# How far can I trust the linear phase–density formula of a 60 GHz plasma interferometer?

I send a 60 GHz beam across 10 cm of a nitrogen microwave plasma and convert the phase change into an electron density $n$ with

$$\phi_{\rm lin}=\frac{\omega L}{2c}\,\frac{n}{n_c},$$

where $\omega$ is the angular frequency of the beam, $L$ the path length and $n_c$ the cutoff density. This is the first term of an expansion. What is the next term, does leaving it out make my density too high or too low, and what decides when it matters: density, path length, frequency or gas pressure? For numbers, assume a model plasma with a uniform density of 2.0 × 10¹⁸ m⁻³, and assume a phase resolution of $\sigma=$ 0.01 rad.

---

## Answer

For a uniform, unmagnetised, collisionless plasma many wavelengths long, the linear formula **overestimates** the density, by the fraction $n/(4n_c)$ to leading order. In your model $n/n_c=$ 0.0448, so this estimate is 1.12 %, and the unexpanded formula gives 1.15 %. Below I derive this and then vary each parameter in turn.

### 1. Premises and dimensionless groups

Take a plane wave of small amplitude, proportional to $e^{i(kz-\omega t)}$, at normal incidence on a plasma that fills $0<z<L$, with vacuum on both sides. There is no static magnetic field. The electrons are cold, have mass $m$, charge $-e$ and a steady uniform density $n$, and lose momentum at a rate $\nu$ that is independent of their velocity. The ions are fixed and the neutral gas is given no polarisability. Units are SI.

The equation of motion $m\dot v=-eE-m\nu v$ gives the current density $J=ne^2E/[m(\nu-i\omega)]$. For a transverse wave Maxwell's equations give $k=N\omega/c$ with $N^2=1+iJ/(\varepsilon_0\omega E)$, so that

$$N^2=1-\frac{\omega_p^2}{\omega(\omega+i\nu)}=1-\frac{x}{1+i\gamma},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m}.\tag{1}$$

I take the root whose real and imaginary parts are non-negative.

Density, charge and mass enter through $\omega_p$. The problem therefore contains five quantities, $\omega_p,\ \omega,\ \nu,\ c,\ L$, built from two dimensions, length and time. By the Buckingham theorem a phase depends on three groups, which I choose as

$$x=\frac{\omega_p^2}{\omega^2}=\frac{n}{n_c},\qquad \Lambda=\frac{\omega L}{c}=\frac{2\pi L}{\lambda},\qquad \gamma=\frac{\nu}{\omega}.$$

Here $n_c=\varepsilon_0m\omega^2/e^2$ and $\lambda$ is the vacuum wavelength. For your beam $\lambda=$ 5.00 mm, $n_c=$ 4.47 × 10¹⁹ m⁻³ and $\Lambda=$ 125.8.

Define the phase change $\phi$ as the phase accumulated over the length $L$ in vacuum minus that accumulated in the plasma. For a single pass, with reflections at the boundaries left out, $\phi=\Lambda(1-\operatorname{Re}N)$. Sections 2 to 5 set $\nu=0$, and then for $x<1$

$$\phi=\Lambda\left(1-\sqrt{1-x}\right).\tag{2}$$

This is positive because the plasma lengthens the wavelength. Since $\Lambda$ is a common factor of $\phi$ and $\phi_{\rm lin}=\Lambda x/2$, the relative error of the linear formula is a function of the single variable $x$.

### 2. Density

**Small $x$.** The binomial series, convergent for $x<1$, turns (2) into

$$\phi=\frac{\Lambda x}{2}\left(1+\frac{x}{4}+\frac{x^2}{8}+\frac{5x^3}{64}+\dots\right).\tag{3}$$

The prefactor is your formula. It can also be written $\phi_{\rm lin}=r_e\lambda nL$, with the classical electron radius $r_e=e^2/(4\pi\varepsilon_0mc^2)$.

Given the phase (2), the linear formula returns $x_{\rm lin}=n_{\rm lin}/n_c=2\phi/\Lambda$. Define its relative error as $\eta=n_{\rm lin}/n-1$. With $x=(1-N)(1+N)$ we have $x_{\rm lin}=2(1-N)=2x/(1+N)$, and hence

$$\boxed{\;\eta=\frac{1-N}{1+N}=\frac{x}{(1+N)^2}=\frac{x}{4}+\frac{x^2}{8}+\dots\;}\tag{4}$$

Because $2N<1+N<2$, the error is bracketed throughout $0<x<1$:

$$\frac{x}{4}<\eta<\frac{x}{4(1-x)}.$$

The linear density is thus too high over the whole range, and $x/4$ is a lower bound on the excess.

**Removing the error.** Squaring $N=1-\phi/\Lambda$ gives an inverse that terminates after two terms:

$$x=\frac{2\phi}{\Lambda}-\frac{\phi^2}{\Lambda^2},\qquad\text{or}\qquad n=n_{\rm lin}\left(1-\frac{n_{\rm lin}}{4n_c}\right).\tag{5}$$

It holds for $0\le\phi<\Lambda$. Your model plasma gives $\phi=$ 2.848 rad, against $\phi_{\rm lin}=$ 2.816 rad. The linear formula then returns 2.023 × 10¹⁸ m⁻³, and (5) restores 2.000 × 10¹⁸ m⁻³.

**Near cutoff.** Put $\delta=1-x\ll1$, so that $N=\sqrt\delta$. Then

$$\phi=\Lambda\left(1-\sqrt\delta\right),\qquad \eta=1-2\sqrt\delta+2\delta-\dots$$

The single-pass phase tends to $\Lambda$, and the linear formula tends to twice the true density.

**Crossovers.** Solving (4) for $N$ gives $N=(1-\eta)/(1+\eta)$. A tolerance $\eta$ is therefore reached at

$$x=\frac{4\eta}{(1+\eta)^2}.\tag{6}$$

The share of the error that the term $x/4$ accounts for is $(1+N)^2/4$. It falls to one half at $N=\sqrt2-1$, that is at $x=2(\sqrt2-1)=$ 0.828, which I take as the boundary between the small-$x$ and near-cutoff regimes.

Up to what density does $x/4$ describe the error of the linear formula? The plot compares the full result (4) with its first term and its first two terms for a single pass through the uniform collisionless plasma, where the error depends on $x$ alone. The three curves nearly coincide at your operating point $x=$ 0.0448, but both expansions fall increasingly short as the density rises, and at cutoff the full error is four times $x/4$.

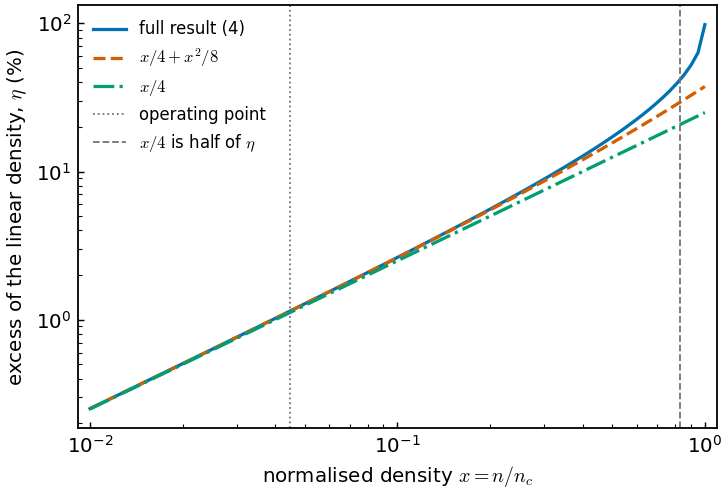

For your frequency and length:

| $x$ | $n$ (m⁻³) | $\phi$ (rad) | $\eta$ from (4) (%) | $x/4$ (%) |
|---|---|---|---|---|
| 0.01 | 4.47 × 10¹⁷ | 0.630 | 0.251 | 0.250 |
| 0.1 | 4.47 × 10¹⁸ | 6.45 | 2.63 | 2.50 |
| 0.5 | 2.23 × 10¹⁹ | 36.8 | 17.2 | 12.5 |
| 0.9 | 4.02 × 10¹⁹ | 86.0 | 51.9 | 22.5 |

**Ion motion.** If singly charged ions of mass $M$ and density $n$ are allowed to move without collisions, their current multiplies $x$ by $1+m/M$. For $\mathrm{N_2^+}$ with $M=$ 28 amu this adds the fraction 1.96 × 10⁻⁵ to the inferred density. The nonlinearity $x/4$ exceeds that fraction above $x=4m/M=$ 7.84 × 10⁻⁵.

### 3. Path length

**Long paths: relative and absolute error scale differently.** The relative error (4) does not contain $L$, but the excess phase does. Subtracting $\phi_{\rm lin}=\Lambda(1-N^2)/2$ from $\phi=\Lambda(1-N)$ gives

$$\phi-\phi_{\rm lin}=\frac{\Lambda}{2}(1-N)^2=\frac{\phi^2}{2\Lambda}.\tag{7}$$

In your model this is 0.0323 rad. Three values of the phase now mark three densities, each obtained from (5).

- The plasma becomes detectable at $\phi=\sigma$. For $\sigma\ll\Lambda$ this is $x\simeq2\sigma/\Lambda$, which falls as $1/L$.
- The excess (7) reaches the resolution at $\phi=\sqrt{2\Lambda\sigma}$. This is $x\simeq\sqrt{8\sigma/\Lambda}$, which falls as $1/\sqrt L$.
- For $L>\lambda$ the phase completes one fringe, $\phi=2\pi$, at $x=2\lambda/L-(\lambda/L)^2$. There the error is $\eta=\lambda/(2L-\lambda)$, or 2.56 % for your path.

Between the first two densities the signal is detectable and linear to within the resolution. Their ratio is approximately $\sqrt{2\Lambda/\sigma}$, here 159, so a longer path widens this window while moving it to lower density. The nonlinearity is resolved within the first fringe if $\sqrt{2\Lambda\sigma}<2\pi$, that is if $L<\pi\lambda/\sigma=$ 1.57 m.

**Short paths: the boundaries change the coefficient.** To find the small-$\Lambda$ limit we have to restore the reflections. Take sharp boundaries, at which $E$ and $dE/dz$ are continuous. Let the incident wave have unit amplitude at $z=0$ and the transmitted wave amplitude $t$ at $z=L$, and write $\theta=N\Lambda$. Carrying the outgoing wave back through the slab gives

$$E(0)=t\left(\cos\theta-\frac{i}{N}\sin\theta\right),\qquad \frac{c}{i\omega}E'(0)=t\left(\cos\theta-iN\sin\theta\right).$$

The incident amplitude is half the sum of these two expressions. Setting it to one,

$$t=\frac{1}{\cos\theta-\frac i2\left(N+\frac1N\right)\sin\theta}=\frac{(1-r^2)\,e^{i\theta}}{1-r^2e^{2i\theta}},\qquad r=\frac{1-N}{1+N}.\tag{8}$$

The amplitude reflection coefficient $r$ of one boundary is the same function of $N$ as the error $\eta$ in (4). Reflections thus enter the phase at order $r^2\simeq x^2/16$, the same order in density as the first nonlinearity. The phase change of the slab, $\phi_s=\Lambda-\arg t$, followed continuously from $x=0$, is

$$\phi_s=\phi-\arctan\frac{r^2\sin2\theta}{1-r^2\cos2\theta}.\tag{9}$$

For $x\ll1$ and $x\Lambda\ll1$ the last term is $(x^2/16)\sin2\Lambda$ to leading order. Combining it with (3),

$$\phi_s=\frac{\Lambda x}{2}\left[1+\frac x4\left(1-\frac{\sin2\Lambda}{2\Lambda}\right)+O(x^2)\right].\tag{10}$$

The linear term is unchanged, but the first nonlinearity has two regimes.

- For $\Lambda\ll1$, expanding the sine gives a relative error $(x\Lambda^2/6)(1-\Lambda^2/5+\dots)$. The reflections cancel the term $x/4$ and leave a remainder proportional to $L^2$.
- For $\Lambda\gg1$ the error is $x/4$, with an oscillating relative correction no larger than $1/(2\Lambda)$.

The round bracket in (10) first reaches one at $\Lambda=\pi/2$, so the crossover lies at $L=\lambda/4$, here 1.25 mm.

A bound that needs no expansion follows from (8). The denominator $1-r^2e^{2i\theta}$ lies on a circle of radius $r^2$ about 1, so $|\phi_s-\phi|\le\arcsin r^2$. In your model this bound is 1.31 × 10⁻⁴ rad, or 0.407 % of the excess phase (7).

### 4. Through cutoff and beyond

The transmitted fraction of the power follows from (8):

$$|t|^2=\left[1+\frac{x^2\sin^2\theta}{4(1-x)}\right]^{-1}.\tag{11}$$

Below cutoff it oscillates between 1 and the envelope $4(1-x)/(2-x)^2$. For small $x$ the envelope is $1-x^2/4+\dots$, and it falls to one half at $x=2(\sqrt2-1)$, the regime boundary found in section 2.

The single-pass slope $d\phi/dx=\Lambda/(2N)$ diverges at cutoff. The slab has no such singularity, because the first denominator in (8) is even in $N$ and is therefore a power series in $N^2=1-x$. At $x=1$,

$$t=\frac{1}{1-i\Lambda/2},\qquad \phi_s=\Lambda-\arctan\frac{\Lambda}{2},\qquad |t|^2=\frac{1}{1+\Lambda^2/4}.$$

For your path the transmitted fraction there is 2.53 × 10⁻⁴. In a long slab the denominator varies with density through $\theta^2=\Lambda^2(1-x)$, so the passage through cutoff takes place over $|1-x|\sim\Lambda^{-2}$, here 6.32 × 10⁻⁵.

Above cutoff put $N=iq$ with $q=\sqrt{x-1}$. Equation (11) becomes

$$|t|^2=\left[1+\frac{x^2\sinh^2q\Lambda}{4(x-1)}\right]^{-1}\simeq\frac{16(x-1)}{x^2}\,e^{-2q\Lambda}\qquad(q\Lambda\gg1).$$

The field decays over the length $c/(\omega q)$. For $x\gg1$ this is $(c/\omega_p)[1+1/(2x)+\dots]$, whose leading term is independent of the beam frequency.

### 5. Frequency

Changing $\omega$ for a given plasma changes $x$ and $\Lambda$ together. The combination $\phi_p=\Lambda\sqrt x=\omega_pL/c$ stays fixed. With $w=\omega/\omega_p>1$, equation (2) reads

$$\phi=\phi_p\left(w-\sqrt{w^2-1}\right).$$

Its two limits are

$$\phi=\frac{\phi_p}{2w}\left(1+\frac{1}{4w^2}+\dots\right)\quad(w\gg1),\qquad \phi=\phi_p\left(1-\sqrt{2(w-1)}+\dots\right)\quad(w\to1).$$

At high frequency the signal falls as $1/\omega$, the relative error as $1/\omega^2$ and the excess phase as $1/\omega^3$. The largest single-pass phase the plasma can give is $\phi_p$. In your model $\omega_p/2\pi=$ 12.7 GHz and $\phi_p=$ 26.6 rad.

The frequency can be eliminated between signal and error. Since $\phi^2/\phi_p^2=(1-N)^2/(1-N^2)$, comparison with (4) gives

$$\eta=\left(\frac{\phi}{\phi_p}\right)^2.\tag{12}$$

Raising the frequency enough to cut the error by a factor of four therefore halves the signal. By (6), a tolerance $\eta$ requires $w\ge(1+\eta)/(2\sqrt\eta)$. For 1 % this means at least 64.1 GHz.

The resolution gives $n_{\rm lin}$ a relative uncertainty $\sigma/\phi$, which grows as the signal falls. It equals the bias (12) at $\phi=(\sigma\phi_p^2)^{1/3}$, where both are $(\sigma/\phi_p)^{2/3}$. In your model that common value is 0.521 % and is reached at 88.4 GHz. Your beam lies below this frequency, on the side where the bias is the larger of the two.

### 6. Collisions

Return to the single-pass phase and keep $\gamma$. With $u=1/(1+i\gamma)$, equation (1) gives $1-N=xu/2+x^2u^2/8+\dots$, convergent for $x<\sqrt{1+\gamma^2}$. The real parts needed are

$$\operatorname{Re}u=\frac{1}{1+\gamma^2},\qquad \operatorname{Re}u^2=\frac{1-\gamma^2}{(1+\gamma^2)^2},$$

and so

$$\frac{n_{\rm lin}}{n}=\frac{1}{1+\gamma^2}\left[1+\frac x4\,\frac{1-\gamma^2}{1+\gamma^2}+O(x^2)\right].\tag{13}$$

**Weak collisions.** For $\gamma\ll1$ and $x\ll1$,

$$\eta\simeq\frac x4-\gamma^2.$$

The two corrections have opposite signs and cancel at $\gamma\simeq\sqrt x/2$. The statement that the linear formula overestimates by $x/4$ thus needs $\gamma^2\ll x/4$, which is stricter than $\nu\ll\omega$.

**Strong collisions.** At $\gamma=1$ the term of relative order $x$ in (13) changes sign, and the linear formula returns half the density to leading order. For $\gamma\gg1$ and $x\ll1$,

$$\frac{n_{\rm lin}}{n}=\frac{1}{\gamma^2}\left(1-\frac x4-\frac1{\gamma^2}+\dots\right).$$

The leading phase is then $\omega\omega_p^2L/(2c\nu^2)$, which rises with frequency and measures $n/\nu^2$.

**Telling the regimes apart.** The amplitude falls by $e^{-A}$ in one pass, with $A=\Lambda\operatorname{Im}N$. The imaginary part of the same series is

$$A=\frac{\Lambda x\gamma}{2(1+\gamma^2)}\left[1+\frac{x}{2(1+\gamma^2)}+\dots\right],$$

and dividing by the phase gives $A/\phi=\gamma(1+x/4+\dots)$. The ratio of attenuation to phase therefore measures $\gamma$. Without any expansion, $N=1-\phi/\Lambda+iA/\Lambda$ and $1/(1-N^2)=(1+i\gamma)/x$, so the two readings determine both $x$ and $\gamma$.

**Numbers.** Model the nitrogen as an ideal gas with $\nu=Kp/(k_BT)$. Assume a momentum-transfer rate coefficient $K=$ 1.0 × 10⁻¹³ m³/s, a gas temperature $T=$ 1000 K and a pressure $p=$ 100 Pa. These give $\nu=$ 7.24 × 10⁸ s⁻¹. Varying the pressure at fixed $n$, $T$ and $K$ gives the following values for this model.

| $p$ (kPa) | $\gamma$ | $\eta$ from (1) (%) | $\eta$ from (13) (%) | $A$ |
|---|---|---|---|---|
| 0.1 | 0.00192 | 1.15 | 1.12 | 0.00554 |
| 2 | 0.0384 | 0.993 | 0.967 | 0.111 |
| 20 | 0.384 | −12.1 | −12.1 | 0.962 |
| 100 | 1.92 | −78.8 | −78.8 | 1.16 |

The error changes sign at $\gamma\simeq$ 0.106, which is a pressure of 5.51 kPa. The crossover $\gamma=1$ lies at 52.0 kPa.

### 7. A density profile

Set $\nu=0$ again and let the density vary along the beam, with $x<1$ throughout and $|dN/dz|\ll(\omega/c)N^2$. In the WKB approximation the local phase changes add, so (3) is averaged over the path:

$$\phi=\frac\Lambda2\left(\langle x\rangle+\frac{\langle x^2\rangle}{4}+\dots\right).$$

The linear formula now estimates the line-averaged density, with the leading relative error

$$\eta\simeq C\,\frac{\langle x\rangle}{4},\qquad C=\frac{\langle x^2\rangle}{\langle x\rangle^2}.$$

Since $C-1$ is the variance of $x$ divided by its squared mean, $C\ge1$. At a given line average over the same path, the uniform plasma has the smallest leading error.

For a parabola that vanishes at both ends and has the peak value $x_0$, the averages are $\langle x\rangle=2x_0/3$ and $\langle x^2\rangle=8x_0^2/15$, so $C=6/5$. With your density as the line average the leading error is 1.34 %, and integrating the unexpanded local phase gives 1.38 %.

### 8. Where your plasma sits

For the uniform collisionless model at 60 GHz and 10 cm, the density crossovers fall in this order:

| Condition | $x$ | $n$ (m⁻³) |
|---|---|---|
| Phase equals the resolution | 1.59 × 10⁻⁴ | 7.10 × 10¹⁵ |
| Excess phase equals the resolution | 0.0251 | 1.12 × 10¹⁸ |
| Linear density 1 % too high | 0.0392 | 1.75 × 10¹⁸ |
| **Assumed operating point** | 0.0448 | 2.00 × 10¹⁸ |
| One full fringe | 0.0974 | 4.35 × 10¹⁸ |
| Linear density 10 % too high | 0.331 | 1.48 × 10¹⁹ |
| $x/4$ is half of the error | 0.828 | 3.70 × 10¹⁹ |
| Cutoff | 1 | 4.47 × 10¹⁹ |

The result $\eta\simeq n/(4n_c)$ rests on a uniform, cold, unmagnetised plasma with $x\ll1$, $\Lambda\gg1$, $\gamma^2\ll x/4$ and $m/M\ll x/4$. At the operating point, with the assumed pressure of 100 Pa, reflections shift the phase by at most 1.31 × 10⁻⁴ rad, collisions by 1.08 × 10⁻⁵ rad and ion motion by 5.64 × 10⁻⁵ rad, each less than a tenth of the resolution. The density nonlinearity shifts it by 3.2 times the resolution, and is removed by using $n=n_{\rm lin}\,[1-n_{\rm lin}/(4n_c)]$.